Self-terminated platinum pulses: growth and blocking rates from deposited amounts

A platinum surface is stepped to a potential at which two processes start together. Platinum deposits on sites free of adsorbed hydrogen, and hydrogen blocks those same sites. The amount deposited per pulse depends on both rates, so amounts measured at several pulse lengths can be inverted for the two.

The model

Let f(t) be the fraction of surface sites free of hydrogen at time t after the start of the pulse. The premises are:

(a) Every site is free at the start, f(0) = 1.
(b) Hydrogen blocks free sites with a first-order constant k and does not leave during the pulse.
(c) Platinum deposits on free sites alone, at a constant rate per free site. The rate per area with all sites free is r₀.
(d) A platinum atom that lands on a free site leaves a free site on top of itself, so deposition does not change f.

Premises (b) and (d) give df/dt = −k f, and with (a) this yields f = exp(−kt). By (c) the growth rate is r₀ f. Its integral over the pulse is the number of atoms deposited per area,

N(t) = (r₀/k)[1 − exp(−kt)].   (1)

As t grows, N(t) approaches the saturated deposit

M = r₀/k.   (2)

For kt much less than 1, equation (1) reduces to N = r₀t, which contains r₀ but not k. For kt much greater than 1 it reduces to N = M, which contains the ratio r₀/k alone. Readings that all lie in the same limit therefore fix one combination of the parameters.

The problem

Platinum is deposited at a bath temperature of 343 K by single pulses, each on a fresh surface free of hydrogen. The deposited amounts below are made for this exercise and rounded as data are.

Pulse length τ = 0.8 s: N₁ = 10.03 atoms/nm²
Pulse length 2τ = 1.6 s: N₂ = 13.02 atoms/nm²
Pulse length 4τ = 3.2 s: N₄ = 14.30 atoms/nm²

The errors of the three readings are independent, with mean zero and the same standard deviation σ = 0.10 atoms/nm², rounding included. The pulse lengths are taken as free of error. Find k, r₀ and M with their standard errors, and test whether growth stops as premises (b) and (c) require.

Inversion of two readings

Write q = exp(−kτ). Equation (1) gives N₁ = M(1 − q) and N₂ = M(1 − q²) = N₁(1 + q). Hence

q = N₂/N₁ − 1,   k = −ln(q)/τ,   (3)

M = N₁/(1 − q) = N₁²/(2N₁ − N₂),   r₀ = kM.   (4)

A positive, finite k requires 0 < q < 1, which means N₁ < N₂ < 2N₁. The readings satisfy this condition, and the solution is then unique, because each step in (3) and (4) has a single value. The results are

q = 0.298,
k = 1.51 s⁻¹,
M = 14.3 atoms/nm²,
r₀ = 21.6 atoms/(nm² s).

How the reading errors carry through

Let δN₁ and δN₂ be small errors of the readings. Differentiating q = N₂/N₁ − 1 gives

δq = [δN₂ − (1 + q)δN₁]/N₁.

Since δk = −δq/(qτ),

δk = [(1 + q)δN₁ − δN₂]/(qτN₁).   (5)

For the saturated deposit, the second form in (4) gives

δM = [−2q δN₁ + δN₂]/(1 − q)².   (6)

The readings are independent, so the squares of the coefficients add:

σ_k = σ √[1 + (1 + q)²]/(qτN₁),   (7)

σ_M = σ √(1 + 4q²)/(1 − q)².   (8)

Equation (7) contains 1/q, which grows when the pulses are long. Equation (8) contains 1/(1 − q)², which grows when they are short. These factors express the two limits of equation (1) as errors.

The errors of k and M are not independent, because both come from the same two readings. Multiplying (5) by (6) and averaging gives the covariance

cov(k, M) = −σ²(1 + 2q + 2q²)/[qτN₁(1 − q)²].   (9)

It is negative for every q between 0 and 1: a reading error that raises k tends to lower M. The error of the product r₀ = kM follows from δr₀ = M δk + k δM. With kτ = −ln q,

δr₀ = (c₁ δN₁ + c₂ δN₂)/τ,

c₁ = (1 + q)/[q(1 − q)] + 2q ln(q)/(1 − q)²,
c₂ = −1/[q(1 − q)] − ln(q)/(1 − q)²,

σ_r = (σ/τ)√(c₁² + c₂²).   (10)

The two-reading standard errors are

σ_k = 0.069 s⁻¹,
σ_M = 0.24 atoms/nm²,
σ_r = 0.66 atoms/(nm² s).

The correlation coefficient of k and M is −0.93. Treating their errors as independent would give 1.0 atoms/(nm² s) for the error of r₀. This is larger than the value from (10), because it leaves out the negative term 2kM cov(k, M).

The linear step can be checked with a finite error. Raising N₁ by one standard deviation in equation (3) changes k by 0.0549 s⁻¹, while equation (5) gives 0.0543 s⁻¹.

Errors common to all readings

An error in the electrode area multiplies all amounts by a common factor. The ratio N₂/N₁ is unchanged, so k is unaffected, while M and r₀ are multiplied by that factor.

A common offset b, added to both readings, acts differently. Equation (3) can be written kτ = ln[N₁/(N₂ − N₁)]. The offset cancels in the difference, and kτ shifts by ln(1 + b/N₁). An offset equal to σ thus changes k by 0.012 s⁻¹, which is less than the random error σ_k. Repeating the pulses reduces the random error of the mean readings but leaves both common errors in place.

A test of self-termination

The reading at 4τ has not been used so far. Equation (1) predicts it from the other two, since 1 − q⁴ = (1 − q²)(1 + q²):

P₄ = N₂(1 + q²).   (11)

Differentiation with q = N₂/N₁ − 1 gives

δP₄ = −2q(1 + q)² δN₁ + (1 + 2q + 3q²) δN₂.   (12)

The prediction is P₄ = 14.18 atoms/nm², with a standard error of 0.21 atoms/nm² from (12). The measured value exceeds it by 0.12 atoms/nm². The standard error of this difference includes the error of N₄ itself and is

σ_D = √(σ_P² + σ²) = 0.23 atoms/nm²,

where σ_P is the standard error of P₄. The difference is smaller than σ_D, so the third reading agrees with the model within one standard error.

The same difference bounds a departure from self-termination. Suppose that a small constant growth rate ℓ per area is added to the model, so that each deposit gains ℓ times the pulse length. The reading at 4τ then rises by 4ℓτ. The prediction also changes, because N₁ rises by ℓτ and N₂ by 2ℓτ. Inserting these changes in (12) gives, to first order in ℓ,

N₄ − P₄ = ℓτ[4 + 2q(1 + q)² − 2(1 + 2q + 3q²)]
= 2ℓτ(1 − q)²(1 + q).   (13)

Solving for ℓ yields 0.12 ± 0.23 atoms/(nm² s), where the error is that of the difference divided by 2τ(1 − q)²(1 + q). The value is compatible with zero within one standard error. That standard error is 1.1 percent of the initial rate r₀ found above, and this is the resolution with which the three readings test the end of growth.

All three readings together

With ℓ = 0 accepted, the third reading can sharpen the parameters. Let the index n take the values 1, 2 and 4, and define

x = kτ,   uₙ = 1 − exp(−nx),   wₙ = n exp(−nx).

The readings have equal errors, so the least-squares estimate minimises

S = Σ(Nₙ − M uₙ)².

Setting the derivative with respect to M to zero gives

M = Σ Nₙuₙ / Σ uₙ².   (14)

Since duₙ/dx = wₙ, setting the derivative with respect to x to zero gives

Σ(Nₙ − M uₙ)wₙ = 0.   (15)

Inserting (14) in (15) leaves one equation for x. Its root at the minimum of S is x = 1.187.

For the errors, expand the model about the estimate: a change δM and a change δx alter the calculated deposit by uₙδM + M wₙδx. Define the sums

A = Σuₙ²,   B = Σuₙwₙ,   C = Σwₙ²,   Δ = AC − B².

The linearised least-squares conditions are

A δM + B M δx = Σuₙ δNₙ,
B δM + C M δx = Σwₙ δNₙ.

Terms containing a residual times a second derivative are left out here; they vanish when the readings lie on the curve. Solving the pair for δM and δx, and averaging the squares and the product, gives

σ_M² = σ²C/Δ,   (16)

σ_k² = σ²A/(M²τ²Δ),   (17)

cov(k, M) = −σ²B/(MτΔ).   (18)

From r₀ = kM it follows that

σ_r² = σ²(A − 2xB + x²C)/(τ²Δ).   (19)

The final estimates are

k = 1.483 ± 0.037 s⁻¹,
M = 14.40 ± 0.10 atoms/nm²,
r₀ = 21.37 ± 0.43 atoms/(nm² s).

Each standard error is smaller than its two-reading counterpart. The minimum of S/σ² is 0.27. Three readings and two fitted parameters leave one degree of freedom, for which the linearised model has an expected value of 1.

At the fitted k the longest pulse falls short of the saturated deposit by a fraction exp(−4kτ), or 0.87 percent. Within the model, lengthening the pulse further can add no more than this fraction of M.

The pulse length t is varied in the plot of equation (1), with k = 1.483 s⁻¹ and M = 14.40 atoms/nm² held at their fitted values. The curve passes close to all three readings and levels off towards the saturated deposit. The shortest pulse lies where the deposit is still growing clearly, the longest where it has almost stopped.

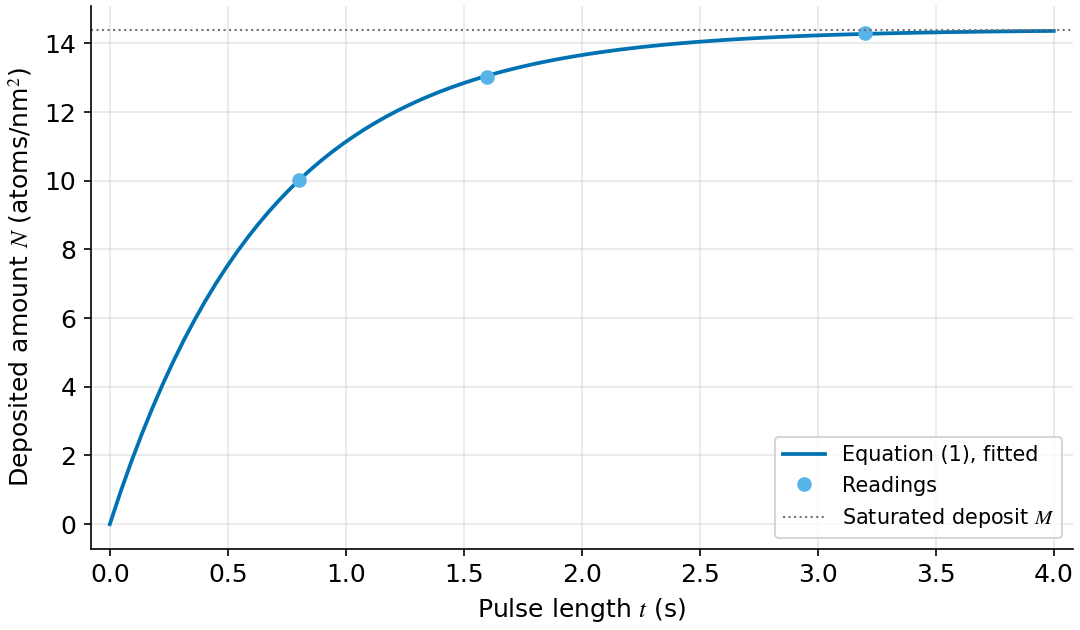

Choosing the pulse length

Equation (7) also tells which τ determines k best from a pair of pulses τ and 2τ. Substituting N₁ = M(1 − q) and dividing by k gives

σ_k/k = (σ/M) g(x),

g(x) = √[1 + (1 + q)²]/[x q(1 − q)],   q = exp(−x).   (20)

For small x, g approaches √5/x²; for large x it approaches √2 exp(x)/x. Both limits diverge, so a minimum lies between them. Setting the derivative of ln g to zero, with dq/dx = −q, gives

1/x + q/(1 − q) + q(1 + q)/[1 + (1 + q)²] = 1.   (21)

Each term on the left falls as x rises. Their sum falls from infinity to zero, so equation (21) has exactly one solution, x = 1.57. With the fitted k the best shorter pulse is τ = 1.06 s. At the pulse length used here, g exceeds its minimum by a factor of 1.08. This is the factor by which the relative error of k from one such pair would fall if the pair were repeated at the best length with the same σ.